The quadrupole term in the long-range energy of a one-electron bond

Problem and conventions

One electron moves in the field of two fixed point charges Za and Zb a distance R apart. Atomic units are used: lengths in bohr, energies in hartree. The treatment is nonrelativistic, and U is the electronic energy plus the nuclear repulsion ZaZb/R. The origin is at Za, the z axis points to Zb, and θ is the angle between r and this axis. The state considered is the one in which the electron occupies the 1s orbital of Za,

ψ₀ = (Za³/π)^(1/2) exp(−Za r),  E₀ = −Za²/2.

The attraction to Zb is expanded in powers of r/R, and this expansion is inserted for all r. U therefore denotes a formal power series in 1/R, without electron exchange between the centres. With P_l = P_l(cos θ),

−Zb/|r − R| = −Zb/R + V,  V = −Σ g_l r^l P_l,  g_l = Zb/R^(l+1),  l = 1, 2, …   (1)

The constant −Zb/R and the nuclear repulsion add up to (Za − 1)Zb/R. The task is to find U through the order R⁻⁷ and to evaluate it for H + Li³⁺, with Za = 1, Zb = 3 and R = 12 bohr.

Wrong attempt: its final formula is false

The polarisability of order l is defined by the response to −g_l r^l P_l. If the first-order function is g_l f_l ψ₀, then

α_l = 2⟨r^l P_l f_l⟩,   (2)

where ⟨…⟩ is the average over ψ₀². Solving the first-order equation for l = 1 and l = 2 gives

α₁ = 9/(2Za⁴),  α₂ = 15/Za⁶.   (3)

Along the axis, the potential of Zb is φ(z) = Zb/(R − z). Its first and second derivatives at the origin are

F = Zb/R²,  G = 2Zb/R³.   (4)

F is the magnitude of the field, and G is that of its gradient. A dipole polarisability lowers the energy by α₁F²/2. By analogy, a quadrupole polarisability in a field gradient contributes

E(quadrupole) = −½ α₂ G² = −30 Zb²/(Za⁶R⁶).   (5)

The third-order term in R⁻⁷, which is calculated directly from f₁ and f₂ and contains no polarisability, completes the false answer:

U(wrong) = −Za²/2 + (Za − 1)Zb/R − 9Zb²/(4Za⁴R⁴) − 30Zb²/(Za⁶R⁶) − 213 Zb³/(4Za⁸R⁷).   (6)

For H + Li³⁺ at the stated distance this gives U(wrong) = -0.501107 hartree.

The symptom

The quadrupole energy in (5) violates an upper bound on its magnitude. Second-order perturbation theory for −g₂r²P₂ gives

|E(quadrupole)| = g₂² Σ_n |⟨n|r²P₂|0⟩|²/(E_n − E₀),

where the sum includes the continuum. The operator r²P₂ connects the 1s state to states with l = 2. The lowest of these has principal quantum number 3, so every denominator is at least

(Za²/2)(1 − 1/9) = 4Za²/9.

Replacing each denominator by this smallest value cannot decrease the sum. The numerators then add up by closure to

⟨(r²P₂)²⟩ = ⟨r⁴⟩/5 = 9/(2Za⁴).

It follows that

|E(quadrupole)| ≤ (81/8) Zb²/(Za⁶R⁶).   (7)

The coefficient 30 in (5) exceeds the permitted maximum 81/8 by a factor of 2.96. Since both sides of (7) depend on Za, Zb and R in the same way, no choice of charges or distance removes the contradiction.

The faulty line

The faulty line is (5). The value α₂ = 15/Za⁶ belongs to the operator r²P₂ and its coefficient g₂ = Zb/R³. The gradient G is a different variable: by (4), G = 2g₂. Expressed through F and G, the first two terms of the perturbation are

V = −F r P₁ − ½ G r²P₂ − …   (8)

For the dipole, the coefficient of rP₁ is F itself, so the analogy conceals the factor ½ that appears at the next order. Line (5) inserts 2g₂ where the definition of α₂ requires g₂, and squaring makes the energy four times too large.

The term can be written consistently with α₂ and g₂. It can also be written with G and a polarisability α_G, defined through the energy −½α_G G². The operator belonging to α_G is ½r²P₂, which enters the second-order sum twice, so that

α_G = α₂/4 = 15/(4Za⁶).

Both ways give the same energy:

−½α₂g₂² = −½α_G G² = −15Zb²/(2Za⁶R⁶).   (9)

The coefficient 15/2 satisfies the bound (7).

Mended derivation

Let h₀ be the Hamiltonian of the electron in the field of Za alone. Because V contains no l = 0 term, its average over the spherical state ψ₀ vanishes. The first-order equation is therefore

(h₀ − E₀)ψ₁ = −Vψ₀.

Write ψ₁ = Σ g_l f_l ψ₀. Since ∇ψ₀ = −Za ψ₀ r/r, with r/r the radial unit vector, the kinetic operator acting on the product f_lψ₀ gives

−½∇²f_l + Za ∂f_l/∂r = r^l P_l.   (10)

Try f_l = (A r^l + B r^(l+1))P_l. The function r^lP_l is harmonic, and

∇²(r^(l+1)P_l) = 2(l + 1) r^(l−1)P_l.

Comparing the coefficients of r^l and r^(l−1) in (10) gives (l + 1)Za B = 1 and l Za A = (l + 1)B. Hence

f_l = [r^l/(l Za²) + r^(l+1)/((l + 1)Za)] P_l.   (11)

The radial averages needed are

⟨rⁿ⟩ = (n + 2)!/(2^(n+1) Zaⁿ).   (12)

The angular average of P_l² is 1/(2l + 1), so (2) becomes

α_l = [2/(2l + 1)] [⟨r^(2l)⟩/(l Za²) + ⟨r^(2l+1)⟩/((l + 1)Za)].

For l = 1 and l = 2 this reproduces the values in (3). The second-order energy is

E₂ = ⟨ψ₀|V|ψ₁⟩ = −½ Σ α_l g_l².   (13)

Terms with two different values of l vanish because the Legendre polynomials are orthogonal. With g₁ = Zb/R² and g₂ = Zb/R³, the first two contributions are

−9Zb²/(4Za⁴R⁴) and −15Zb²/(2Za⁶R⁶).

The third-order energy is E₃ = ⟨ψ₁|V|ψ₁⟩, again because the average of V over ψ₀ vanishes. A product of three multipoles l, m and k carries the power R^−(l+m+k+3). Parity requires l + m + k to be even, which excludes three dipoles. The leading term therefore contains two dipoles and one quadrupole:

E₃ = −g₁²g₂ [⟨f₁² r²P₂⟩ + 2⟨f₁f₂ rP₁⟩] + …   (14)

The factor 2 counts the two positions of f₁ and f₂. Both averages contain the angular average of cos²θ P₂, which is 2/15. Using (11),

⟨f₁² r²P₂⟩ = (2/15)[⟨r⁴⟩/Za⁴ + ⟨r⁵⟩/Za³ + ⟨r⁶⟩/(4Za²)] = 24/Za⁸,

2⟨f₁f₂ rP₁⟩ = (4/15)[⟨r⁴⟩/(2Za⁴) + 7⟨r⁵⟩/(12Za³) + ⟨r⁶⟩/(6Za²)] = 29.25/Za⁸.

Their sum is 53.25/Za⁸, or 213/(4Za⁸). The product g₁²g₂ equals Zb³/R⁷.

No other term reaches this order. The octupole term of E₂ starts at R⁻⁸. Perturbation order n brings at least n factors of R⁻², so fourth and higher orders also start at R⁻⁸ or beyond. The result is

U = −Za²/2 + (Za − 1)Zb/R − 9Zb²/(4Za⁴R⁴) − 15Zb²/(2Za⁶R⁶) − 213 Zb³/(4Za⁸R⁷) + O(R⁻⁸).   (15)

Size of the error for H + Li³⁺

The electron is on hydrogen, so the term in 1/R vanishes. This entrance channel is not the lowest state of the system: with the electron in the 1s orbital of Li²⁺, the energy through the order 1/R is −Zb²/2 + (Zb − 1)Za/R = -4.333 hartree. At R = 12 bohr, the terms of (15) lower the energy of the entrance channel by these amounts:

Dipole, R⁻⁴: 26.6 meV
Quadrupole, R⁻⁶: 0.615 meV
Third order, R⁻⁷: 1.09 meV

The faulty line replaces the quadrupole amount by 2.46 meV. It also reverses the order of the last two terms: the third-order term exceeds the correct quadrupole term but is smaller than the false one.

The plot below shows these terms and the bound (7) as percentages of the dipole term against R, with Za = 1 and Zb = 3 held fixed. The false quadrupole term lies above the bound at every distance, and the correct one lies below it. The third-order term falls below the correct quadrupole term only beyond R = 21.3 bohr, but it stays below the false one over the whole range shown.

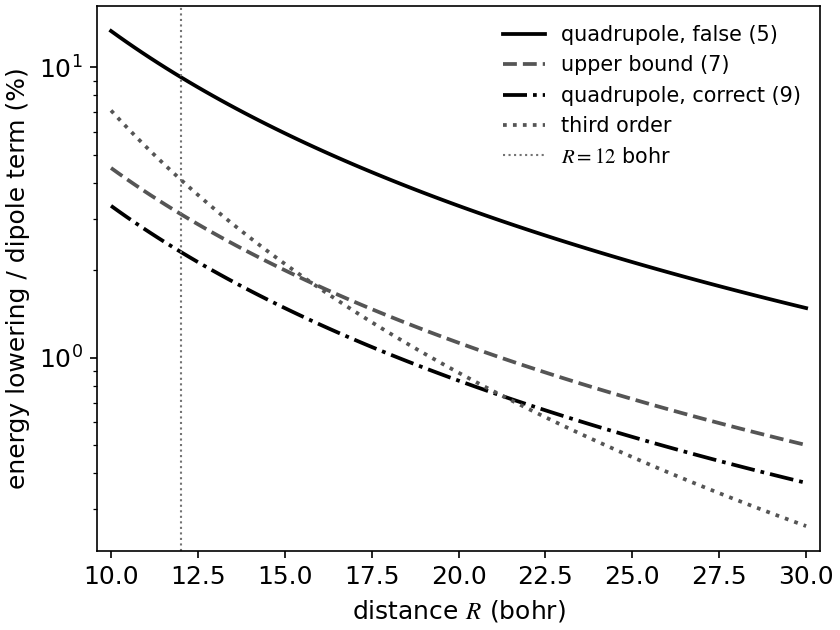

Through the order R⁻⁷, the mended energy is U = -0.501039 hartree, compared with U(wrong) = -0.501107 hartree. The difference follows from (6) and (15):

U − U(wrong) = 45Zb²/(2Za⁶R⁶) = 1.85 meV.   (16)

The false curve thus lies too low by 6.53 percent of the total polarisation energy retained in (15). Relative to the dipole term alone, the error is 10/(Za²R²), or 6.94 percent here.

The slip affects the force more strongly. Differentiating with respect to R multiplies the R⁻⁶ error by 6/R and the R⁻⁴ dipole term by 4/R in magnitude. The spurious attraction is therefore 15/(Za²R²) of the dipole force, which is 10.4 percent at this distance.